1. Premises and units

I consider one nonrelativistic, spinless particle of mass m and charge −e. It is bound to a fixed point charge +e in a medium of constant relative permittivity κ, and a uniform magnetic field B_phys points along z. A hydrogen atom with a fixed nucleus has m = mₑ and κ = 1. A donor in an isotropic parabolic band has the band mass and the permittivity of its host. I measure length, energy and field in the scaled atomic units

a = 4πε₀κħ²/(me²),  E_u = ħ²/(ma²),  B_u = ħ/(ea²),

and write B = B_phys/B_u ≥ 0. In the symmetric gauge A = (B/2)(−y, x, 0), with ρ² = x² + y² and r² = ρ² + z², the Hamiltonian is

H = ½(−i∇ + A)² − 1/r = H_r + (B/2)L_z,
H_r = −½∇² + B²ρ²/8 − 1/r.  (1)

Let E₀ be the ground-state energy of H. Without the Coulomb term the spectrum starts at the lowest Landau level B/2, so I define the binding energy as D = B/2 − E₀. An upper bound on E₀ is then a lower bound on D.

2. A path integral with positive weight

I want to use Jensen's inequality, ⟨exp X⟩ ≥ exp⟨X⟩, which requires a real X and a probability measure. The term (B/2)L_z adds to the imaginary-time action an imaginary part proportional to B∫(x dy − y dx), so I have to remove it first.

H_r is axially symmetric and commutes with L_z. For a state φ with L_zφ = 0 it follows that exp(−βH)φ = exp(−βH_r)φ at every imaginary time β > 0. Hence

K(β) = ⟨φ|exp(−βH)|φ⟩ = ⟨φ|exp(−βH_r)|φ⟩,

and the action belonging to H_r is real.

For φ I take the ground state of the axially symmetric trial oscillator

H_t = −½∇² + ½Ω²ρ² + ½ω²z²,  Ω = 1/(2p²),  ω = 1/(2l²).

This state is positive and has L_zφ = 0. Its density and energy are

φ² = exp[−ρ²/(2p²) − z²/(2l²)]/[(2π)^(3/2) p²l],
E_t = Ω + ω/2 = 1/(2p²) + 1/(4l²).

The widths p and l are thus standard deviations of the density: ⟨x²⟩ = ⟨y²⟩ = p² and ⟨z²⟩ = l². The two Hamiltonians differ by the potential

U = H_r − H_t = B²ρ²/8 − 1/r − ½Ω²ρ² − ½ω²z².

The potential in H_r is a non-negative continuous function plus a Coulomb term, so the Feynman–Kac formula applies. With S_t the action of the trial oscillator and q(τ) a path in three dimensions, integrated over its end points as well,

K(β) = ∫[dq] φ(q(β)) φ(q(0)) exp[−S_t − ∫₀^β U(q(τ)) dτ].

With U set to zero the integral equals exp(−βE_t). Dividing the positive weight φ(q(β))φ(q(0))exp(−S_t) by this number gives a probability measure on paths, whose averages I mark with the index t:

K(β) = exp(−βE_t) ⟨exp[−∫₀^β U dτ]⟩_t.

To apply Jensen's inequality I need the distribution of q(τ) at one time. The part of the path before τ contributes exp(−τH_t)φ = exp(−τE_t)φ, and the part after τ contributes exp[−(β − τ)E_t]φ. After normalisation their product is φ², whatever τ is. The mean of the time integral is therefore β⟨U⟩, where the plain brackets denote the average over φ², and

K(β) ≥ exp[−β(E_t + ⟨U⟩)].

The spectral theorem gives K(β) ≤ exp(−βE₀) for a normalised φ. Combining the two inequalities and taking logarithms, I obtain

E₀ ≤ E_t + ⟨U⟩ ≡ W(p, l).  (2)

The time β has dropped out, and W equals the Rayleigh–Ritz value ⟨φ|H|φ⟩.

3. The averages

Since ⟨ρ²⟩ = 2p², the quadratic terms of U have the averages

⟨B²ρ²/8⟩ = B²p²/4,  ⟨½Ω²ρ²⟩ = 1/(4p²),  ⟨½ω²z²⟩ = 1/(8l²).

Subtracting the last two from E_t leaves the kinetic energy 1/(4p²) + 1/(8l²).

For the Coulomb average C = ⟨1/r⟩ I use 1/r = (2/√π)∫₀^∞ exp(−t²r²) dt. The integrand is positive, so I may average under the integral. A Gaussian coordinate of variance σ² contributes the factor (1 + 2σ²t²)^(−1/2), and the three coordinates together give

C = (2/√π) ∫₀^∞ dt/[(1 + 2p²t²)√(1 + 2l²t²)].  (3)

I introduce the shape parameter s = 1 − p²/l², which is less than 1, and substitute t = u/[√2 l√(1 − u²)] with 0 ≤ u < 1. Then

dt = du/[√2 l(1 − u²)^(3/2)],
1 + 2l²t² = 1/(1 − u²),
1 + 2p²t² = (1 − su²)/(1 − u²).

All powers of 1 − u² cancel. With c = √(2/π),

C = c f(s)/l,  f(s) = ∫₀¹ du/(1 − su²).

For l > p the integral is f = artanh(√s)/√s, and l√s = √(l² − p²). Inequality (2) holds for every pair of widths, so

E₀ ≤ E_G = min W,
W = 1/(4p²) + 1/(8l²) + B²p²/4 − √(2/π) artanh(√(1 − p²/l²))/√(l² − p²).  (4)

This is the anisotropic Gaussian bound. For l ≤ p the last term is to be read as −c f(s)/l, with f given by its integral; in particular f(0) = 1. I write D_G = B/2 − E_G, so that D ≥ D_G.

4. The minimum

First I check that a minimum exists. By (3), C decreases with each width and equals c/p at p = l, so C ≤ c/min(p, l). The kinetic energy therefore drives W to +∞ when the smaller width shrinks to zero. If instead one width grows without limit while the other stays away from zero, (3) gives C → 0. The remaining terms are at least B/2, because

1/(4p²) + B²p²/4 = B/2 + (1 − Bp²)²/(4p²).  (5)

On the other hand W takes values below B/2. For B > 0 I choose p² = 1/B and l > p, so that f > 1 and W < B/2 + 1/(8l²) − c/l, which is below B/2 for large l. For B = 0 a large p = l does the same. Thus W attains its minimum at finite, nonzero widths, and it is stationary there.

To find the stationary points I use p and s as variables, with l = p/√(1 − s):

W = (3 − s)/(8p²) + B²p²/4 − c g(s)/p,  g = √(1 − s) f.

I also need the integral

h(s) = ∫₀¹ u² du/(1 − su²),

which satisfies f = 1 + sh. Integrating the u-derivative of u/(1 − su²) from 0 to 1 gives 1/(1 − s) = f + 2sf′. Together these two relations give 2(1 − s)f′ = f − h, and so

g′ = −h/[2√(1 − s)].

The condition ∂W/∂s = 0 reads 1/(8p²) = −cg′/p. It fixes both widths in terms of the shape:

l = 1/(4ch),  p = √(1 − s)/(4ch).  (6)

The condition ∂W/∂p = 0, multiplied by 2p³, reads B²p⁴ = (3 − s)/2 − 2cgp. By (6), 2cgp = (1 − s)f/(2h), and therefore

B²p⁴ = 1 − ½(1 − s)(f/h − 1).  (7)

Equations (6) and (7) give the widths and the field as functions of s.

Each field belongs to a single s, as I now show. The ratio h/f is the mean of u² under a weight proportional to 1/(1 − su²). Its derivative with respect to s is the covariance of u² and u²/(1 − su²) under that weight. Both functions increase with u, so the covariance is positive. Hence f/h − 1 is positive and decreases with s, and the right side of (7) increases strictly.

At s = 0, where f = 1 and h = 1/3, the right side of (7) vanishes. A negative s would need B² < 0 and is excluded. On 0 ≤ s < 1 the width p of (6) falls monotonically to zero, so B rises monotonically from 0 to ∞. The stationary point is therefore unique and is the minimum. For B > 0 it has l > p: the optimal Gaussian is elongated along the field.

5. Weak field

At B = 0 the solution is s = 0, and (6) gives

p = l = p₀ = 3/(4c),  p₀² = 9π/32,
E_G(0) = 3/(8p₀²) − c/p₀ = −4/(3π).

For small s the integrals expand as f = 1 + s/3 + O(s²) and h = 1/3 + s/5 + O(s²). Then f/h = 3 − 4s/5 + O(s²), and (7) becomes B²p⁴ = 7s/5 + O(s²). The slope is nonzero, so s and the widths are smooth functions of B² near zero.

Because W is stationary in the widths, the total derivative of E_G with respect to B² equals the explicit one, p²/4. At B = 0 this is p₀²/4, and

E_G = −4/(3π) + (9π/128)B² + O(B⁴).  (8)

For comparison I expand E₀ itself. The zero-field ground state exp(−r)/√π is nondegenerate and has energy −1/2, L_z = 0 and ⟨ρ²⟩ = (2/3)⟨r²⟩ = 2. First-order perturbation theory in B²ρ²/8 gives the asymptotic expansion

E₀ = −1/2 + B²/4 + O(B⁴).

The constant in (8), −0.424, lies above −1/2, as the bound requires. The coefficient 9π/128 = 0.221 lies below 1/4. The inequality between the energies therefore does not carry over to their derivatives with respect to B².

6. Strong field

By section 4, B → ∞ means δ = 1 − s → 0. In this limit artanh √s = ½ ln[(1 + √s)²/δ] and h = (f − 1)/s give

f = ½ ln(4/δ) + o(1),  f − h = (1 − δf)/s → 1.

From (6), the Coulomb term is cf/l = 4c²fh and the longitudinal kinetic energy is 1/(8l²) = 2c²h². With (5) and 2c² = 4/π, the binding energy at any field is

D_G = (4/π)[f² − (f − h)²] − (1 − Bp²)²/(4p²).  (9)

Equation (7) shows that 0 ≤ Bp² < 1, so

0 < 1 − Bp² ≤ 1 − B²p⁴ = δ(f − h)/(2h).

Since 1/(4p²) = 4c²h²/δ, the subtracted term in (9) is at most c²δ(f − h)², which tends to zero. This leaves

D_G = (4/π)(f² − 1) + o(1).

The same estimate gives Bp² → 1, so the transverse factor of φ approaches the lowest Landau orbital. Consequently B is asymptotically equal to 1/p² = (32/π)h²/δ. Inserting 1/δ = ¼ exp(2f)[1 + o(1)] and h = f − 1 + o(1), I find

ln B = 2f + 2 ln(f − 1) + ln(8/π) + o(1).

As f → ∞ the first term dominates, so f/ln B → 1/2 and

D_G/(ln B)² → 1/π.  (10)

To see what the Gaussian shape costs in this limit, I keep the Landau orbital, of density (B/2π)exp(−Bρ²/2), and replace the longitudinal factor by √k exp(−k|z|). The transverse energy is B/2 and the longitudinal kinetic energy is k²/2. The Rayleigh–Ritz principle then gives D ≥ ⟨1/r⟩ − k²/2, with the average taken in this new state.

I bound that average using r ≤ ρ + |z| and Jensen's inequality for the convex function 1/(ρ + |z|) of ρ. The mean of ρ is ρ₁ = √(π/(2B)). With ξ = 2kρ₁ and the exponential integral E₁,

⟨1/r⟩ ≥ 2k ∫₀^∞ exp(−2kz) dz/(ρ₁ + z) = 2k exp(ξ)E₁(ξ).

For ξ → 0, exp(ξ)E₁(ξ) = −ln ξ + O(1). The choice k = ln B makes ξ → 0 and −ln ξ = ½ ln B − ln ln B + O(1), so that

D ≥ ½(ln B)² − 2 ln B · ln ln B + O(ln B).

The Avron–Herbst–Simon theorem for the Hamiltonian (1) states that D/(ln B)² → 1/2 as B → ∞, so the exponential profile attains the leading term. With (10) it follows that D_G/D → 2/π. The two trial states share their limiting transverse factor, and the loss in the leading coefficient comes from the Gaussian profile along z.

7. Numerical illustration

I take a hydrogen-like donor in a model semiconductor with an assumed band mass m = 0.07 mₑ and an assumed permittivity κ = 12, in a field of 20 T. The results below belong to this model. Its units are a = 9.07 nm, E_u = 13.2 meV and B_u = 8.00 T, so the reduced field is B = 2.50.

Solving (7) with the width p from (6) gives s = 0.407, f = 1.183 and h = 0.4499. The widths are p = 0.536 and l = 0.697, that is 4.86 nm across the field and 6.32 nm along it. The four terms of (4) are

transverse kinetic energy: 11.50 meV,
longitudinal kinetic energy: 3.41 meV,
diamagnetic energy: 5.95 meV,
Coulomb energy: -17.93 meV.

Their sum is E_G = 2.93 meV, and the lowest Landau level lies at 16.54 meV. The binding energy therefore obeys

D ≥ D_G = 13.61 meV.

Minimising (4) under the constraint p = l gives the weaker lower bound 13.08 meV, so the second width gains 0.53 meV. At zero field the binding energy is E_u/2 = 6.61 meV. The bound thus proves that a field of 20 T more than doubles the binding energy of the model donor.

The gap between the two lower bounds widens as the field grows: D_G keeps rising, while the bound with p = l passes through a maximum and then falls, because a spherical Gaussian cannot contract across the field without also contracting along it. The figure shows both against B_phys for the model donor with m = 0.07 mₑ and κ = 12. The horizontal line is the zero-field binding energy, and the vertical line marks the field of 20 T used above, where the second width still gains little.

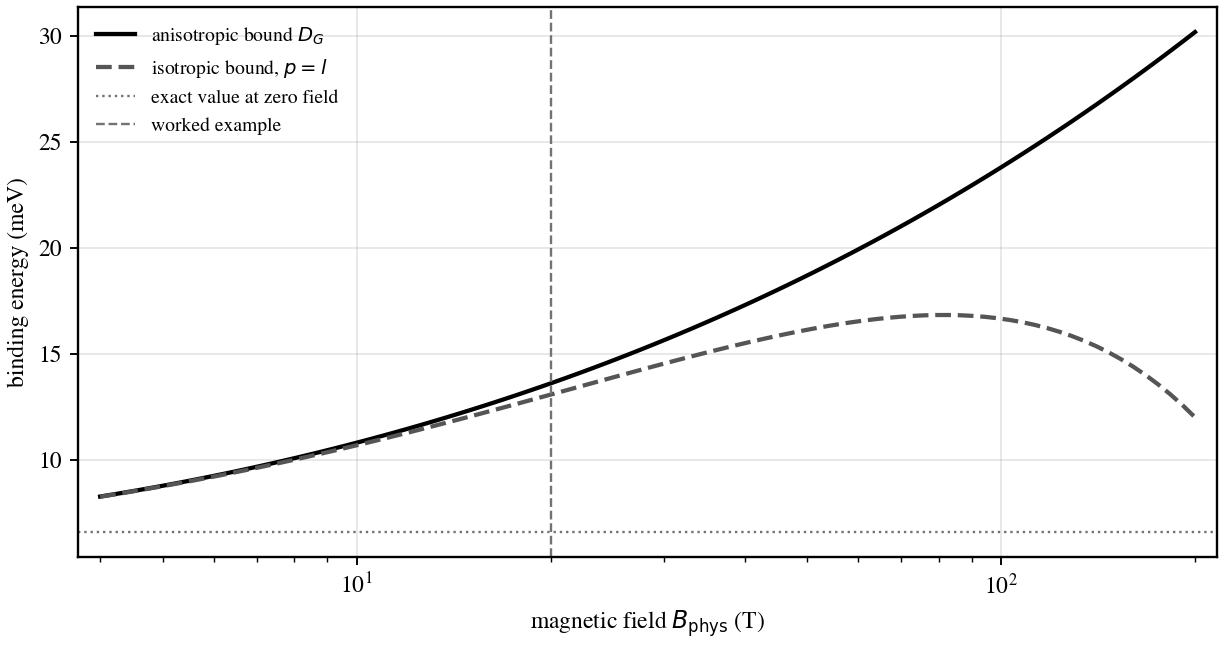

